# Margin comments on Harrison's transition-metal pseudopotential

**Claim.** Let conduction states be expanded in plane waves, core states $|c\rangle$ and atomic $d$ states $|d\rangle$. The plane-wave part then obeys an equation with the pseudopotential
$$W=W_0+\sum_d\frac{\Delta_d|d\rangle\langle d|\Delta_d}{E-E_d},\qquad \Delta_d=\delta V-\langle d|\delta V|d\rangle .$$
The comments derive this form, including $W_0$, and then the sign of the last term.

## Comment 1: what is assumed

The Hamiltonian is $H=T+V$, with $T$ the kinetic energy and $V$ a real, local, spin-independent crystal potential. The index $d$ runs over the five orbitals of every atom, for one spin direction.

1. Core states are orthonormal and satisfy $H|c\rangle=E_c|c\rangle$.
2. Each $|d\rangle$ is an eigenstate of its own atom, $(T+V_a)|d\rangle=E_a|d\rangle$, where $V_a$ is centred on that atom.
3. The $d$ states are orthonormal, orthogonal to the cores, and satisfy $\langle d|H|d'\rangle=E_d\,\delta_{dd'}$.

On one atom, the condition $\langle d|H|d'\rangle=E_d\,\delta_{dd'}$ can be met by rotating the five degenerate orbitals, because any combination of them still satisfies premise 2. Between atoms this condition and the orthogonality of the $d$ states are assumptions, as is the orthogonality to the cores throughout: these overlaps and direct $d$–$d$ coupling are left out.

## Comment 2: where $\Delta$ comes from

The sign convention is $\delta V=V_a-V$, atomic minus crystal potential. Then
$$H|d\rangle=(T+V_a-\delta V)|d\rangle=E_a|d\rangle-\delta V|d\rangle .$$
Taking the product with $\langle d|$ gives $E_d=E_a-\langle d|\delta V|d\rangle$. Eliminating $E_a$,
$$H|d\rangle=E_d|d\rangle-\Delta_d|d\rangle. \tag{1}$$
Two consequences follow.

- A constant added to $V_a$ or $V$ cancels from $\Delta_d$. Thus $\Delta_d$ measures how $\delta V$ varies over the orbital.
- By (1) and premise 3, $\langle d'|\Delta_d|d\rangle=\langle d'|(E_d-H)|d\rangle=0$ for all $d'$, including $d'=d$. By premise 1, $\langle c|\Delta_d|d\rangle=(E_d-E_c)\langle c|d\rangle=0$.

## Comment 3: eliminating the localised amplitudes

Write
$$|\psi\rangle=|\varphi\rangle+\sum_c a_c|c\rangle+\sum_d a_d|d\rangle,$$
where $|\varphi\rangle$ is a combination of finitely many plane waves, linearly independent of the cores and $d$ states. The variational condition is that $(H-E)|\psi\rangle$ be orthogonal to every basis state. By premise 1 and (1),
$$(H-E)|\psi\rangle=(H-E)|\varphi\rangle+\sum_c a_c(E_c-E)|c\rangle+\sum_d a_d(E_d-E-\Delta_d)|d\rangle. \tag{2}$$

*Product with $\langle c|$.* The $d$ terms vanish by Comment 2, leaving $(E_c-E)(\langle c|\varphi\rangle+a_c)=0$. For $E\neq E_c$, $a_c=-\langle c|\varphi\rangle$.

*Product with $\langle d|$.* Since $H$ and $\Delta_d$ are Hermitian, (1) gives
$$\langle d|(H-E)|\varphi\rangle=(E_d-E)\langle d|\varphi\rangle-\langle d|\Delta_d|\varphi\rangle .$$
The remaining terms of (2) contribute $a_d(E_d-E)$, because the matrix elements of $\Delta$ between localised states vanish. For $E\ne E_d$,
$$a_d=-\langle d|\varphi\rangle-\frac{\langle d|\Delta_d|\varphi\rangle}{E-E_d}. \tag{3}$$
The first part removes the overlap with the $d$ state, as for a core. The second part is the admixture that arises because $|d\rangle$ is not an eigenstate of $H$.

## Comment 4: the substitution, term by term

Insert (3) into the $d$ sum of (2), with $E_d-E-\Delta_d=-(E-E_d+\Delta_d)$. Each $d$ state contributes
$$(E-E_d+\Delta_d)|d\rangle\left[\langle d|\varphi\rangle+\frac{\langle d|\Delta_d|\varphi\rangle}{E-E_d}\right].$$
Multiplying out gives four operators acting on $|\varphi\rangle$:
$$(E-E_d)|d\rangle\langle d|+\Delta_d|d\rangle\langle d|+|d\rangle\langle d|\Delta_d+\frac{\Delta_d|d\rangle\langle d|\Delta_d}{E-E_d}. \tag{4}$$
The core sum gives $(E-E_c)|c\rangle\langle c|$. The condition that (2) be orthogonal to every plane wave $|\mathbf k\rangle$ of the set is therefore
$$\langle\mathbf k|(T+W-E)|\varphi\rangle=0,\qquad W=W_0+W_h,$$
$$W_0=V+\sum_c(E-E_c)|c\rangle\langle c|+\sum_d\big[(E-E_d)|d\rangle\langle d|+\Delta_d|d\rangle\langle d|+|d\rangle\langle d|\Delta_d\big],$$
$$W_h=\sum_d\frac{\Delta_d|d\rangle\langle d|\Delta_d}{E-E_d}. \tag{5}$$
This is the claimed form. The terms linear in $\Delta_d$ belong to $W_0$. With the opposite convention for $\delta V$ they would change sign, while $W_h$, being quadratic, would not.

## Comment 5: a compact form, and what it reveals

By (1), $(E-H)|d\rangle=(E-E_d+\Delta_d)|d\rangle$. The four operators in (4) therefore combine into
$$W_d=\frac{(E-H)|d\rangle\langle d|(E-H)}{E-E_d}. \tag{6}$$

*The pseudo-wavefunction needs a restricted basis.* Acting on $|d\rangle$ itself, (6) gives $W_d|d\rangle=(E-H)|d\rangle$, since $\langle d|(E-H)|d\rangle=E-E_d$. Hence $(H+W_d-E)|d\rangle=0$ at every $E$. If $|\varphi\rangle$ were allowed to contain $|d\rangle$, any multiple of it could be added without changing the equation. Equation (3) shows why: for $|\varphi\rangle=|d\rangle$ it gives $a_d=-1$, so $|\psi\rangle=0$. The linear independence required in Comment 3 excludes this spurious solution.

*The $d$ levels are not lost.* Take one $d$ state and $n$ plane waves, without cores. Let $M(E)$ be the matrix of $H-E$ in the full basis of $n+1$ states. Eliminating the $d$ row and column gives the determinant identity
$$\det M(E)=(E_d-E)\,\det\big[\langle\mathbf k|(H+W_d-E)|\mathbf k'\rangle\big]. \tag{7}$$
The left side is a polynomial of degree $n+1$ in $E$. The $n$-by-$n$ pseudopotential problem thus retains the energies of the full problem at $E\ne E_d$, because $W_d$ depends on $E$.

## Comment 6: the sign of the hybridisation term

For any $|\varphi\rangle$, (5) gives
$$\langle\varphi|W_h|\varphi\rangle=\sum_d\frac{|\langle d|\Delta_d|\varphi\rangle|^2}{E-E_d}.$$
The numerators cannot be negative, so the denominators fix the sign. If $E$ lies above all $E_d$, the term is repulsive or zero; if $E$ lies below all of them, it is attractive or zero.

Band filling enters through the position of the Fermi energy $E_F$. With the $d$ levels full, $E_d<E_F$, and states at $E_F$ feel a repulsive $W_h$. With the $d$ levels empty, $E_d>E_F$, and states at $E_F$ feel an attractive one. The criterion is the energy of the state: in a metal with full $d$ levels, a conduction state with $E<E_d$ still feels attraction. The statement concerns $W_h$, not the sign of the whole $W$.

## Comment 7: the matrix element between plane waves

Let the crystal have $N$ atoms at $\mathbf R_j$, with volume $\Omega$ per atom, and let $\langle\mathbf r|\mathbf k\rangle=(N\Omega)^{-1/2}e^{i\mathbf k\cdot\mathbf r}$. Assume that $\delta V$ is spherical about each atom, so all five orbitals share one $E_d$ and one $\Delta(s)$, with $\mathbf s=\mathbf r-\mathbf R_j$. The orbitals are $R(s)Y_{2m}(\hat{\mathbf s})$, with $R$ real and $\int_0^\infty R^2s^2\,ds=1$.

In the expansion
$$e^{i\mathbf k\cdot\mathbf s}=4\pi\sum_{lm}i^l j_l(ks)\,Y_{lm}(\hat{\mathbf s})\,Y^*_{lm}(\hat{\mathbf k}),$$
orthogonality of the spherical harmonics selects $l=2$, for which $i^2=-1$:
$$\langle d_{jm}|\Delta|\mathbf k\rangle=-\frac{4\pi}{\sqrt{N\Omega}}\,e^{i\mathbf k\cdot\mathbf R_j}\,Y_{2m}^*(\hat{\mathbf k})\,I(k),\qquad I(k)=\int_0^\infty s^2R\,\Delta\,j_2(ks)\,ds .$$
The addition theorem $\sum_mY_{2m}(\hat{\mathbf k}')Y^*_{2m}(\hat{\mathbf k})=\frac{5}{4\pi}P_2(\cos\theta)$, with $\theta$ the angle between $\mathbf k$ and $\mathbf k'$, then gives
$$\langle\mathbf k'|W_h|\mathbf k\rangle=\left[\frac1N\sum_je^{-i(\mathbf k'-\mathbf k)\cdot\mathbf R_j}\right]\frac{20\pi\,P_2(\cos\theta)\,I(k')I(k)}{\Omega\,(E-E_d)} .$$
The bracket is the structure factor. For $\mathbf k'=\mathbf k$ both it and $P_2$ equal 1, so
$$w_h(k)=\langle\mathbf k|W_h|\mathbf k\rangle=\frac{20\pi\,I(k)^2}{\Omega\,(E-E_d)}. \tag{8}$$

## Comment 8: a radial model that can be integrated

Take the nodeless orbital $R=A\,s^2e^{-\zeta s}$. It satisfies premise 2 with $V_a=-3\hbar^2\zeta/(m_es)+v_0$, where $m_e$ is the electron mass and the constant $v_0$ is free. Normalisation gives $A^2=(2\zeta)^7/6!$, and the mean square radius is
$$\langle s^2\rangle=\frac{8!}{6!\,(2\zeta)^2}=\frac{14}{\zeta^2}.$$
Let $\delta V=\kappa s^2$ in the integrals over the orbital, so that $\Delta=\kappa(s^2-14/\zeta^2)$. The required integral starts from
$$J(\zeta)=\int_0^\infty s^4e^{-\zeta s}j_2(ks)\,ds=\frac{48\,\zeta k^2}{(\zeta^2+k^2)^4}.$$
Each factor $-s$ under the integral is a derivative with respect to $\zeta$, hence $I=A\kappa\,(J''-14J/\zeta^2)$. Differentiating twice,
$$J''=\frac{48\,\zeta k^2\,(56\zeta^2-24k^2)}{(\zeta^2+k^2)^6}.$$
Subtracting $14J/\zeta^2$ over the same denominator,
$$I(k)=A\kappa\,\frac{96\,k^2\,(21\zeta^4-26\zeta^2k^2-7k^4)}{\zeta\,(\zeta^2+k^2)^6}.$$
Squaring, and inserting $A^2$,
$$I(k)^2=\frac{2^{13}}{5}\,\kappa^2\,\frac{\zeta^5k^4\,(21\zeta^4-26\zeta^2k^2-7k^4)^2}{(\zeta^2+k^2)^{12}}. \tag{9}$$

## Comment 9: numbers for a gold-like model

Put the zero of energy at the vacuum level just outside a gold (111) face. The compiled work function of that face is 5.33 eV (Patra 2017), so $E_F=-$5.33 eV. The other inputs are assumed model parameters:

- $d$ level at $E_d=-$9.5 eV, set through $v_0$
- volume per atom $\Omega=$ 17 Å$^3$
- orbital exponent $\zeta=$ 4 Å$^{-1}$
- potential curvature $\kappa=$ 2 eV Å$^{-2}$
- wave number $k=$ 1.2 Å$^{-1}$ for the state at $E_F$

The denominator is $E_F-E_d=$ 4.17 eV. Equation (9) gives $I(k)^2=$ 0.399 eV$^2$ Å$^3$, and (8) yields
$$w_h(k)=\text{0.353}\ \text{eV}.$$
The value is positive: in this model, hybridisation with the full $d$ level below $E_F$ acts as a repulsion on the plane wave at the Fermi energy.

The curves for energies above $E_d$ rise from zero to a positive maximum and fall again, while the one for an energy below $E_d$ is negative. They show $w_h(k)$ from (8) and (9) at fixed $E$, with $\Omega=$ 17 Å$^3$, $\zeta=$ 4 Å$^{-1}$, $\kappa=$ 2 eV Å$^{-2}$ and $E_d=-$9.5 eV held fixed. Halving the distance from $E_d$ to $E$ doubles the repulsion at each $k$ but leaves the shape of the curve unchanged.

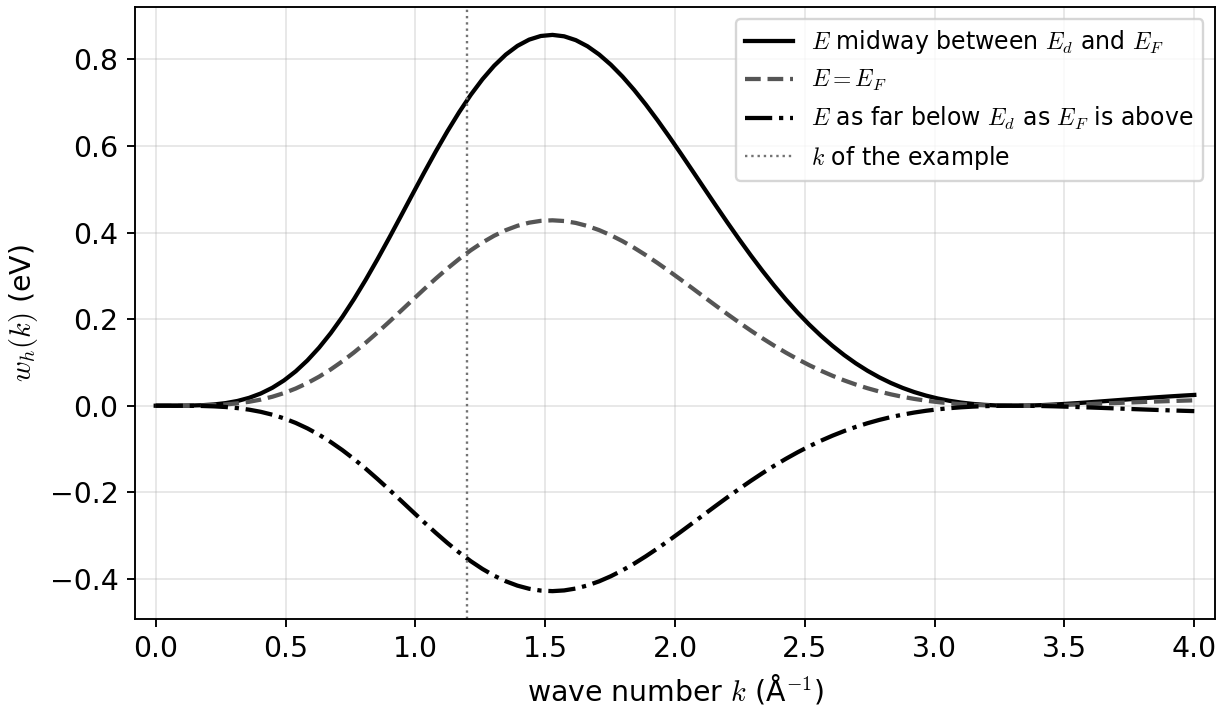

